Let solid MoO₃ vaporise as the trimer (MoO₃)₃, with partial pressure K₃p°, and as the hydroxide MoO₂(OH)₂, with partial pressure K₁pᵥ. Here pᵥ is the partial pressure of water vapour over the solid, p° is the standard pressure, and K₁ and K₃ are dimensionless equilibrium constants. The hydroxide overtakes the trimer, in the sense that it carries more than half of the molybdenum in the gas, when

pᵥ > p*, where p* = 3K₃p°/K₁.  (1)

With pressures counted in units of p°, the condition reads pᵥ > 3K₃/K₁.

1. Beside "let": the premises

The solid lies in a transpiration cell, through which a known amount of gas is passed and from which that gas carries the vapour away.

(P1) The cell has a uniform temperature T and total pressure P. The gas is an ideal mixture of a dry carrier, water vapour, trimer and hydroxide, and the model contains no other molybdenum species. The carrier consists of argon and oxygen.

(P2) The solid is pure, stoichiometric MoO₃ and is present in excess. Its chemical potential is taken to be independent of pressure. No other condensed phase, such as a lower oxide or a hydrate, forms.

(P3) The gas reaches equilibrium with the solid before it leaves the cell.

(P4) The feed contains no molybdenum. The gas leaves by bulk flow, all species moving with the same velocity, so that the outflow has the composition of the equilibrium gas.

The subscripts 1 and 3 label the hydroxide and the trimer by the number of molybdenum atoms in the molecule; v labels water vapour and s the solid. Humidity means the partial pressure of water, and R is the gas constant.

2. Beside "vaporise": why two reactions suffice

The two vapour species form by

MoO₃(s) + H₂O(g) ⇌ MoO₂(OH)₂(g),  (R1)

3 MoO₃(s) ⇌ (MoO₃)₃(g).  (R3)

The amounts of the four species in these equations are tied by the conservation of molybdenum and of hydrogen. In each of the four, the number of oxygen atoms is three times the number of molybdenum atoms plus half the number of hydrogen atoms. Conserving molybdenum and hydrogen therefore conserves the oxygen held in these species, and no oxygen is left over to be exchanged with the O₂ of the carrier. Four amounts with two constraints leave two independent changes, which we take to be (R1) and (R3). The carrier passes through unchanged, and its oxygen pressure appears in neither equilibrium as long as (P2) holds.

3. Beside "K₁" and "K₃": where the pressure laws come from

The chemical potential of an ideal gas j and that of the solid are

μⱼ = μⱼ° + RT ln(pⱼ/p°),  μₛ = μₛ° + RT ln a.

The activity a equals 1 for the pure solid; it is kept as a symbol for use in comment 7. Let (R1) and (R3) advance by dξ₁ and dξ₃, so that dξ₁ moles of hydroxide and dξ₃ moles of trimer appear. At fixed T and P the Gibbs energy changes by the sum of μ dn over all species:

dG = (μ₁ − μᵥ − μₛ) dξ₁ + (μ₃ − 3μₛ) dξ₃.  (2)

The two advances are independent, so at equilibrium each bracket vanishes separately. Define the standard reaction Gibbs energies and the constants by

ΔG₁° = μ₁° − μᵥ° − μₛ°,  K₁ = exp(−ΔG₁°/(RT)),

ΔG₃° = μ₃° − 3μₛ°,  K₃ = exp(−ΔG₃°/(RT)).

Inserting the chemical potentials and collecting the logarithms turns the brackets into

μ₁ − μᵥ − μₛ = RT ln[p₁/(K₁apᵥ)],  μ₃ − 3μₛ = RT ln[p₃/(K₃a³p°)].  (3)

A logarithm vanishes when its argument is 1, which gives

p₁ = K₁apᵥ,  p₃ = K₃a³p°.  (4)

With a = 1 these are the two pressure laws of the opening statement. The standard potentials depend on temperature and not on composition or total pressure, and the same then holds for K₁ and K₃.

4. Beside "p°": why a ratio of pure numbers can fix a pressure

Replace p° by λp°. The chemical potential of a given gas cannot depend on this choice, so each gaseous μⱼ° rises by RT ln λ, while μₛ° stays the same by (P2). In ΔG₁° the shifts of hydroxide and water cancel, and K₁ is unchanged. In ΔG₃° one shift remains, and K₃ becomes K₃/λ. The product K₃p° is thus unchanged, and so is p*. The bare ratio 3K₃/K₁ is the threshold expressed in units of the standard pressure to which K₃ refers.

The constant K₃ also refers to one mole of trimer. If (R3) is divided by 3, so that it is written for one mole of solid, its standard Gibbs energy is divided by 3 and its constant is the cube root of K₃. A constant defined in that way has to be cubed before it enters (1).

5. Beside the factor 3: atoms are counted

By the ideal gas law a volume V holds p₁V/(RT) moles of hydroxide and p₃V/(RT) moles of trimer. The first contributes one molybdenum atom per molecule and the second three, so the volume holds (p₁ + 3p₃)V/(RT) moles of molybdenum. The fraction of it in the hydroxide is

f = p₁/(p₁ + 3p₃).  (5)

The denominator is positive, so multiplying by it preserves an inequality:

f > 1/2  ⇔  2p₁ > p₁ + 3p₃  ⇔  p₁ > 3p₃.

Inserting (4) with a = 1 gives K₁pᵥ > 3K₃p°. Since K₁ is an exponential and hence positive, division by it yields (1). Every step is reversible, so under (P1) to (P3) the condition is both necessary and sufficient.

Equality of the two partial pressures is a different condition. It requires K₁pᵥ = K₃p°, that is pᵥ = p*/3, and there (5) gives f = 1/4. Between p*/3 and p* the hydroxide is the more abundant of the two molecules but carries the smaller part of the molybdenum. At p* itself, three of every four molybdenum-bearing molecules are hydroxide.

6. Beside "overtakes": how gradual the change is

Insert (4) with a = 1 into (5) and divide numerator and denominator by K₁:

f = pᵥ/(pᵥ + p*).  (6)

The share rises steadily with humidity and depends on the two constants through p* alone. Solving for the humidity gives pᵥ = p*f/(1 − f). A share of 1/10 is therefore reached at p*/9 and a share of 9/10 at 9p*.

Define the molybdenum-weighted pressure Π = p₁ + 3p₃, which is RT times the molar concentration of molybdenum in the gas. Then

Π = 3K₃p°(1 + pᵥ/p*),  d ln Π/d ln pᵥ = pᵥ/(pᵥ + p*) = f.  (7)

On a volatility diagram of ln Π against ln pᵥ, the curve has a horizontal asymptote Π = 3K₃p° on the dry side and an asymptote Π = K₁pᵥ of slope 1 on the wet side. The two meet at p*, where the curve lies a factor of 2 above them. By (7), the local slope of the curve equals the hydroxide share, and the threshold is the point of slope 1/2.

7. Beside "solid": why water does not use up the trimer

Three times (R1) minus (R3) is a reaction within the gas,

(MoO₃)₃(g) + 3 H₂O(g) ⇌ 3 MoO₂(OH)₂(g).

Its equilibrium condition is p₁³p°/(p₃pᵥ³) = K₁³/K₃. The pressures (4) satisfy this identically, since a³ and pᵥ³ cancel, so the reaction adds no further condition. Any trimer that it consumes is replaced from the solid, because (4) fixes p₃ without reference to water. The hydroxide overtakes by adding to an unchanged trimer pressure.

Now relax (P2) so that MoO₃ is a component of a mixed oxide that holds its activity at a fixed value a < 1. The condition p₁ > 3p₃ becomes K₁apᵥ > 3K₃a³p°, or

pᵥ > a²p*.  (8)

At a given humidity both pressures are lower than over the pure solid, the hydroxide by the factor a and the trimer by the factor a³. Halving the activity thus lowers the threshold to one quarter. In the remaining comments a = 1 again.

8. Beside "pᵥ": the humidity over the solid and the humidity of the feed

Condition (1) contains the water pressure after equilibration. To relate it to the feed, follow an amount N of feed gas with water mole fraction x, so that the feed humidity is pᵢₙ = xP. After the reactions have advanced by ξ₁ and ξ₃, this portion contains N(1 − x) of carrier, Nx − ξ₁ of water, ξ₁ of hydroxide and ξ₃ of trimer. The sum is N + ξ₃, because (R1) replaces one gas molecule by another while (R3) adds one. Dalton's law gives

pᵥ = P(Nx − ξ₁)/(N + ξ₃),  p₁ = Pξ₁/(N + ξ₃),  p₃ = Pξ₃/(N + ξ₃).  (9)

The first law in (4) now reads ξ₁ = K₁(Nx − ξ₁), and the last relation in (9) reads ξ₃(P − p₃) = Np₃, with p₃ = K₃p°. For p₃ < P the solutions are

ξ₁ = NxK₁/(1 + K₁),  ξ₃ = Np₃/(P − p₃).  (10)

It follows that Nx − ξ₁ = Nx/(1 + K₁) and N + ξ₃ = N/(1 − p₃/P). Substitution in (9) gives

pᵥ = pᵢₙ(1 − p₃/P)/(1 + K₁).  (11)

The divisor 1 + K₁ accounts for the water bound in the hydroxide, and the factor 1 − p₃/P for dilution by the trimer. In terms of the feed, (1) becomes

pᵢₙ > pᵢₙ*, where pᵢₙ* = p*(1 + K₁)/(1 − p₃/P).  (12)

Both corrections raise the threshold. Since the feed humidity cannot exceed P, passing the threshold requires pᵢₙ* < P, that is p*(1 + K₁) < P − p₃. With K₁p* = 3p₃ this becomes p* + 4p₃ < P: the total pressure must accommodate water at p*, hydroxide at 3p₃ and trimer at p₃.

9. Beside "equilibrium": the solution is the single minimum of G

Setting the brackets of (2) to zero finds a stationary point. To determine its nature, take x > 0 and insert (9) into (3) for arbitrary advances:

∂G/∂ξ₁ = RT ln[ξ₁/(K₁(Nx − ξ₁))],

∂G/∂ξ₃ = RT ln[Pξ₃/(K₃p°(N + ξ₃))].

Each derivative depends on its own advance and not on the other, so G is a sum of two functions of one variable each. The first derivative rises monotonically from −∞ to +∞ as ξ₁ goes from 0 to Nx. The second rises monotonically from −∞ towards RT ln[P/(K₃p°)] as ξ₃ grows, and this limit is positive if K₃p° < P. Each derivative then passes through zero once, from negative to positive values, and (10) is the unique minimum. If instead K₃p° ≥ P, the Gibbs energy keeps falling as long as solid remains, and (P2) and (P3) cannot hold together.

10. Beside "carries": what the loss of mass shows

By (P4) the portion of gas removes ξ₁ + 3ξ₃ moles of molybdenum from the cell, and the share of the hydroxide in this outflow is the f of (5). Each molybdenum atom takes one formula unit MoO₃ from the solid, whichever molecule carries it, because the additional H₂O of the hydroxide comes from the gas. With M the molar mass of MoO₃, the solid loses

Δm = M(ξ₁ + 3ξ₃).

By (10), ξ₃ does not depend on the humidity of the feed. The loss to the same amount N of dry gas is therefore Δm₀ = 3Mξ₃. From (10) and (12), the ratio ξ₁/(3ξ₃) equals pᵢₙ/pᵢₙ*, and so

Δm = Δm₀(1 + pᵢₙ/pᵢₙ*).  (13)

The loss is linear in the feed humidity, and the threshold is the humidity that doubles the dry loss. One dry and one wet run at equal T, P and N determine it as pᵢₙ* = pᵢₙΔm₀/(Δm − Δm₀).

To obtain the trimer pressure from the dry run, put b = Δm₀/(MN). Then (10) gives b = 3p₃/(P − p₃), or p₃ = Pb/(3 + b). If the same loss is evaluated as though the vapour consisted of single MoO₃ molecules, the apparent pressure is Pb/(1 + b) = 3p₃/(1 + 2p₃/P), which tends to 3p₃ as p₃/P tends to zero. Such an apparent pressure already includes the count of three atoms, and putting it in place of K₃p° in (1) would count them twice.

11. Beside "p*": its dependence on temperature

Let ΔH₁° and ΔH₃° be the standard enthalpies of (R1) and (R3), per mole of hydroxide and per mole of trimer. The van 't Hoff equation, d ln K/dT = ΔH°/(RT²), applies to each constant. The factor 3p° in (1) does not depend on temperature and drops out of the logarithmic derivative:

d ln p*/dT = ΔH/(RT²), where ΔH = ΔH₃° − ΔH₁°.

Add the premise that ΔH is constant between a reference temperature T₀ and T. Integration gives

p*(T) = p*(T₀) exp[(ΔH/R)(1/T₀ − 1/T)].

At a fixed pᵥ, the two species carry equal shares at the temperature T* for which p*(T*) = pᵥ. Taking logarithms and solving,

1/T* = 1/T₀ − (R/ΔH) ln[pᵥ/p*(T₀)].  (14)

This requires a nonzero ΔH, a positive right-hand side, and the validity of (P1) to (P3) at T*. For ΔH > 0 the threshold rises with temperature, so the hydroxide carries the larger share below T* and the trimer above it. If ΔH₁° is also positive, heating raises the hydroxide pressure while lowering the hydroxide share.

12. Beside "more than half": what (P1) and (P4) contribute

Enlarge (P1) by further oxide molecules (MoO₃)ₙ with n ≠ 3. The argument of comment 3 gives each of them a pressure Lₙp° over the pure solid, where Lₙ is the constant for its formation from n formula units. The denominator of (5) gains the sum of nLₙp° over these molecules, and the steps of comment 5 lead to

pᵥ > (3K₃ + Σ nLₙ)p°/K₁.

The added terms are positive. In the enlarged model, (1) still decides whether the hydroxide carries more molybdenum than the trimer, but for more than half of the total it is necessary and no longer sufficient.

Return to the two species, and replace (P4) by steady diffusion across a stagnant layer of thickness δ. Let both species be dilute, not react within the layer, and have zero pressure at its outer edge. Fick's law gives the molar fluxes Jⱼ = Dⱼpⱼ/(RTδ), with diffusion coefficients Dⱼ. The hydroxide carries more than half of the molybdenum flux when J₁ > 3J₃, that is when the humidity at the surface satisfies pᵥ > (D₃/D₁)p*. The common velocity in (P4) is what makes the share in the outflow equal to the share in the gas.

13. Numerical illustration

A transpiration cell at T₀ = 850 K and P = 1 bar holds a model MoO₃ film on inert wafer pieces, thick enough to outlast the run. The feed contains steam at pᵢₙ = 0.2 bar, and N = 2 mol of it is passed under (P1) to (P4). The standard pressure is p° = 1 bar, and the formula mass of MoO₃ is 143.95 amu. We assume the round model parameters K₁ = 10⁻⁴ and K₃ = 10⁻⁶ at T₀, together with the assumed constant enthalpies ΔH₁° = 140 kJ/mol and ΔH₃° = 340 kJ/mol. The results that follow belong to this model and are not measured properties of molybdenum oxide.

Equation (1) gives the threshold

p* = 3K₃p°/K₁ = 0.0300 bar.

The two partial pressures are already equal at p*/3 = 0.0100 bar. By (12), the threshold for the feed is pᵢₙ* = 0.030003 bar, which exceeds p* by a relative amount of 1.01 × 10⁻⁴.

By (11), the humidity over the solid is pᵥ = 0.19998 bar, which is 6.67 times the threshold. Equation (4) gives p₁ = 2.00 Pa for the hydroxide and p₃ = 0.100 Pa for the trimer. The hydroxide makes up 95.2 % of the molybdenum-bearing molecules and, by (6), carries 87.0 % of the molybdenum.

The hydroxide pressure p₁ is compared with the trimer's p₃ and 3p₃ in the volatility diagram, drawn against pᵥ at T₀ = 850 K with the assumed K₁ and K₃. The rising line p₁ crosses p₃ at p*/3, but reaches 3p₃, and with it half of the molybdenum, only at p* = 0.0300 bar. There the total Π = p₁ + 3p₃ lies a factor of 2 above both asymptotes; the present run, at 6.67 times p*, is on the wet side, where Π approaches the hydroxide line.

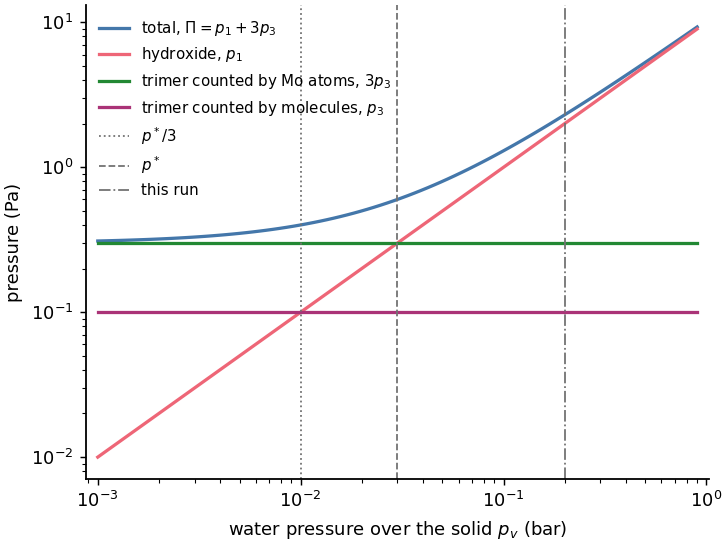

By (10), the run removes ξ₁ = 4.00 × 10⁻⁵ mol of molybdenum as hydroxide and 3ξ₃ = 6.00 × 10⁻⁶ mol as trimer. The film loses Δm = 6.62 mg, against Δm₀ = 0.864 mg in the same amount of dry gas. The ratio of the losses, 7.67, equals 1 + pᵢₙ/pᵢₙ*, as (13) requires.

With ΔH = 200 kJ/mol and pᵥ held at the value above, (14) gives T* = 911 K. In this model the hydroxide carries more than half of the molybdenum at 850 K, and the cell would have to be heated by 61 K for the trimer to draw level.